Backscattering coefficient from the temperature slope of the saturation current

1. Conventions

The channel of a p-type fin transistor runs along z, from the top of the source barrier at z = 0 to the drain at z = L. The elementary charge is q > 0, Boltzmann's constant is k, and the lattice temperature is T. The potential energy of a hole is U(z), with U(0) = 0.

N(z) is the number of holes per unit channel length. F₊(z) and F₋(z) are the numbers of holes that cross the plane z per unit time towards the drain and towards the source. The net flux is F = F₊ − F₋, and the magnitude of the drain current is I = qF. The backscattering coefficient is

r = F₋(0)/F₊(0).

V_G and V_T are the magnitudes of the gate-source voltage and of the threshold voltage. Lower-case v_T is a thermal velocity. Temperature derivatives are taken at fixed terminal voltages:

a = d ln I/dT,  V_T′ = dV_T/dT.

The aim is to express r through a, V_T′, T and the overdrive V_G − V_T.

2. Premises

P1. The holes form a nondegenerate three-dimensional gas in one isotropic parabolic band, with a mass m independent of T. U is uniform across the fin. The state is steady.

P2. At every z each of the two streams is half of a Maxwell distribution at temperature T. Collisions reverse a hole with probability dz/λ in a slice dz. The backscattering length λ is the same for both streams and independent of position and field. It is fixed by the low-field mobility μ.

P3. The mobility is limited by acoustic phonons. The scattering is by a deformation potential, elastic and isotropic, with the phonons in equipartition. The deformation potential and the elastic constants are independent of T.

P4. The device is in saturation: U does not rise between 0 and L, and the drain injects no holes, F₋(L) = 0.

P5. The potential falls linearly, U = −qEz, with a field E that is independent of T at fixed terminal voltages. The drop is large: u = qEL/(kT) is taken to infinity.

P6. The gate fixes the charge at the top of the barrier:

qN(0) = C(V_G − V_T),  V_G > V_T.  (1)

The capacitance per unit length C is independent of T. V_T is the threshold at the drain bias used and may depend on T. There is no series resistance.

3. Thermal velocity

By P1 and P2 the speed w = |v_z| along the channel has, in either stream, the weight exp(−mw²/2kT) for w > 0. Its mean is

v_T = ∫₀^∞ w exp(−mw²/2kT) dw / ∫₀^∞ exp(−mw²/2kT) dw.

The numerator is kT/m and the denominator is (1/2)√(2πkT/m). Hence

v_T = √(2kT/(πm)) ∝ T^(1/2).  (2)

A stream of flux F₊ or F₋ therefore holds F₊/v_T or F₋/v_T holes per unit length, and

N = (F₊ + F₋)/v_T.  (3)

4. Current in terms of r

At z = 0 the definition of r gives F = F₊(0)(1 − r), and (3) gives N(0) = F₊(0)(1 + r)/v_T. Dividing one by the other eliminates the injected flux:

F = N(0) v_T (1 − r)/(1 + r).

With (1),

I = C(V_G − V_T) v_T B,  B = (1 − r)/(1 + r).  (4)

B is the ballistic ratio: the current divided by its value for r = 0 at the same charge. The factor 1 − r counts the flux that is lost. The factor 1/(1 + r) arises because returning holes take up part of the charge that the gate allows.

5. Backscattering in a falling potential

Two processes move holes from one stream to the other. Collisions act on both streams. The field acts on the backward stream, which climbs the potential, and turns its slow holes round. It turns no forward hole round, because U does not rise towards the drain.

To climb a step ΔU a hole needs w > w₀ = √(2ΔU/m). The fraction of the flux that passes is

∫ from w₀ to ∞ of w exp(−mw²/2kT) dw, divided by kT/m, which equals exp(−ΔU/kT).

In a slice dz the step is ΔU = −(dU/dz) dz. To first order in dz the field thus reverses a fraction g dz of the backward flux, where

g = −(1/kT) dU/dz ≥ 0.

Now balance each stream along its own direction of motion:

dF₊/dz = −F₊/λ + F₋/λ + gF₋,

−dF₋/dz = −F₋/λ + F₊/λ − gF₋.  (5)

Adding the two equations gives dF/dz = 0, so the net flux is constant. The second equation then reads

dF₋/dz − gF₋ = −F/λ.  (6)

For F = 0 its solution is F₋ ∝ exp(−U/kT), the Boltzmann distribution of equilibrium.

For general F multiply (6) by exp(U/kT). Since the derivative of this factor is −g exp(U/kT),

d/dz [F₋ exp(U/kT)] = −(F/λ) exp(U/kT).

Integrate from 0 to L, using U(0) = 0 and F₋(L) = 0:

F₋(0) = F l/λ,  l = ∫₀^L exp(U/kT) dz.  (7)

Insert F₋(0) = rF₊(0) and F = (1 − r)F₊(0). Then r/(1 − r) = l/λ. With the ratio x = λ/l this gives

r = l/(l + λ) = 1/(1 + x),  B = x/(x + 2).  (8)

The whole potential profile enters through the one length l. For the linear profile of P5,

l = (kT/qE)(1 − e^(−u)).

Because u ∝ 1/T, its logarithmic slope is d ln l/d ln T = 1 − u/(e^u − 1). In the limit of large u,

l = kT/(qE) ∝ T.  (9)

So l is the distance over which the potential energy falls by kT.

6. Backscattering length and mobility

Apply (6) to a long uniform channel in a uniform field, where dF₋/dz = 0 and g = qE/kT. Then F₋ = F kT/(qEλ). By (3), Nv_T = F + 2F₋, so the drift velocity is

F/N = v_T/[1 + 2kT/(qEλ)].

For E → 0 this tends to qEλv_T/(2kT), which by definition is μE. Therefore

λ = 2kTμ/(q v_T).  (10)

The temperature law of μ follows from P3. The squared matrix element is proportional to the phonon wave number times the phonon occupation. In equipartition the occupation is kT/(ħω), with ω proportional to the wave number. The wave number cancels and leaves a factor T. By the golden rule the scattering rate 1/τ is this factor times the density of final states, which in a parabolic three-dimensional band is proportional to the hole speed v. Thus

τ = Λ/v,  Λ ∝ 1/T,

with a free path Λ independent of energy.

In the linearised Boltzmann equation a weak field changes the Maxwell distribution f₀ by qEτv_z f₀/(kT). Averaging v_z over this change gives μ = q⟨v_z²τ⟩/(kT). Isotropy gives ⟨v_z²τ⟩ = Λ⟨v⟩/3, and the Maxwell mean speed is ⟨v⟩ = √(8kT/(πm)) = 2v_T. Hence

μ = 2qΛv_T/(3kT) = 4qΛ/(3√(2πmkT)) ∝ T^(−3/2).  (11)

Inserting (11) in (10) gives λ = 4Λ/3 ∝ 1/T. Together with (9),

x = λ/l ∝ T^(−2),  d ln x/dT = −2/T.  (12)

7. The temperature slope

Take the logarithm of (4), with B from (8):

ln I = ln C + ln(V_G − V_T) + ln v_T + ln x − ln(x + 2).

Differentiate term by term. C is constant. The overdrive gives −V_T′/(V_G − V_T). By (2) the thermal velocity gives 1/(2T). By (12) the last two terms give

[1 − x/(x + 2)] d ln x/dT = [2/(x + 2)](−2/T) = −4/[(x + 2)T].

The sum is

a = −V_T′/(V_G − V_T) + 1/(2T) − 4/[(x + 2)T].  (13)

Collect the terminal quantities in one pure number,

S = T[a + V_T′/(V_G − V_T)].  (14)

S is the logarithmic slope of I/(V_G − V_T) against T, that is, of the mean hole velocity v_T B at the top of the barrier. Equation (13) becomes 4/(x + 2) = 1/2 − S. Solving for x gives the result, valid under P1 to P6:

x = λ/l = 4/(1/2 − T[a + V_T′/(V_G − V_T)]) − 2,  r = 1/(1 + x).  (15)

In terms of S,

r = (1 − 2S)/(7 + 2S),  B = 3/4 + S/2.  (16)

The values of C, m, μ and E have dropped out. Reversing the signs of both V_G and V_T leaves V_T′/(V_G − V_T) unchanged, so (15) holds equally with the signed, negative voltages of a pFET.

8. Consequences

(a) Allowed range. As x runs from 0 to ∞, S = 1/2 − 4/(x + 2) rises monotonically from −3/2 to 1/2. A slope outside this interval gives no positive x and contradicts the premises.

(b) The two limits. Equations (9) and (10) give x = 2μE/v_T, so

1/(v_T B) = 1/v_T + 1/(μE).

For x → ∞ the velocity is v_T ∝ T^(1/2), with r = 0 and S = 1/2. For x → 0 it is μE ∝ T^(−3/2), with r = 1 and S = −3/2. In between, (16) says S = B(1/2) + (1 − B)(−3/2): the slope is the mean of the ballistic and the drift exponent, weighted by B and 1 − B.

(c) Errors in the slopes. B is linear in a and V_T′. At fixed T and overdrive, errors Δa and ΔV_T′ shift it by

ΔB = (T/2)[Δa + ΔV_T′/(V_G − V_T)].  (17)

(d) Other exponents. Replace P3 and P5 by μ ∝ T^(−γ) and l ∝ T^η. By (10), λ ∝ T^(1/2 − γ), so x ∝ T^(−κ) with κ = γ + η − 1/2. The steps of section 7 then give S = 1/2 − 2κ/(x + 2), and for κ ≠ 0

x = 2κ/(1/2 − S) − 2,  B = 1 − (1/2 − S)/κ.  (18)

Equation (15) is the case κ = 2. For a parabolic barrier U = −bz²/2 with b independent of T, (7) gives l = (1/2)√(2πkT/b) in a long channel. Then η = 1/2, and κ = 3/2 for the same phonon-limited mobility.

(e) Finite temperature step. Let currents I₁, I₂ and thresholds V_T1, V_T2 belong to temperatures T₁, T₂, and put θ = T₂/T₁. By (2) and (4) the ratio of the two ballistic ratios is

ρ = B₂/B₁ = θ^(−1/2) I₂(V_G − V_T1)/[I₁(V_G − V_T2)].

By (12), x₂ = x₁/θ², so (8) gives ρ = (x₁ + 2)/(x₁ + 2θ²). Solving this linear equation for x₁,

x₁ = 2(ρθ² − 1)/(1 − ρ).  (19)

This form needs no derivative.

9. Illustration: a silicon fin pFET

Take a model silicon fin pFET that obeys P1 to P6. The readings are made up, and the results belong to the model. At V_G = 0.70 V, in saturation:

T₁ = 280 K:  I₁ = 15.1 µA,  V_T1 = 0.315 V
T₂ = 320 K:  I₂ = 14.9 µA,  V_T2 = 0.285 V

Evaluate at the midpoint T = 300 K, with V_T linear in T and with a estimated by the difference quotient:

V_G − V_T = 0.400 V,
a = ln(I₂/I₁)/(T₂ − T₁) = −3.33 × 10⁻⁴ K⁻¹,
V_T′ = −0.750 mV/K.

The two parts of (14) are Ta = -0.1000 and TV_T′/(V_G − V_T) = -0.5625. Their sum is S = -0.6625, inside the allowed range. Equations (15) and (16) give

x = 1.44,  r = 0.410,  B = 0.419.

The finite-step formula (19) gives x₁ = 1.65 at T₁. Scaled to the midpoint by (12) this is x = 1.436, against 1.441 from the slope. The two differ by 0.35 percent.

The falling threshold hides much of the loss of velocity. Dropping V_T′ from (14) would give r = 0.176, less than half the value above. By (17), an error of 0.1 mV/K in V_T′ shifts B by 0.037. The same readings interpreted with a parabolic barrier, κ = 3/2 in (18), would give r = 0.633.

To separate λ from l, assume a hole mass of 0.5 electron masses, a mobility of 100 cm²/(V s) at the midpoint temperature, and a length L = 60 nm. Equations (2), (10) and (9) then give

v_T = 7.61 × 10⁶ cm/s,
λ = 6.80 nm,
l = λ/x = 4.72 nm,
E = kT/(ql) = 5.48 mV/nm.

The drop along the channel is u = 12.7. The term u/(e^u − 1), dropped from the temperature exponent of l in passing to (9), is 3.8 × 10⁻⁵.

In this model 41.0 percent of the injected flux returns to the source. The holes leave the top of the barrier with a mean velocity v_T B = 3.19 × 10⁶ cm/s, and the fin carries 41.9 percent of its ballistic current.

The slope S alone fixes r and B under P1 to P6, and the figure shows (16) from the drift limit S = −3/2 to the ballistic limit S = 1/2: r falls from 1 to 0 while B rises linearly from 0 to 1. The model fin, at S = -0.6625 and r = 0.410, lies close to the crossing of the two curves. Dropping V_T′ would move it along the curve of r to S = -0.1000 and r = 0.176, so that it would seem much nearer the ballistic limit.

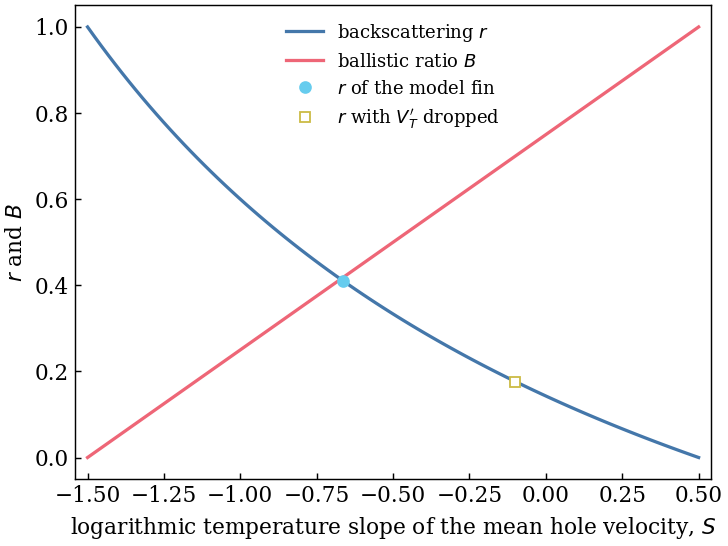

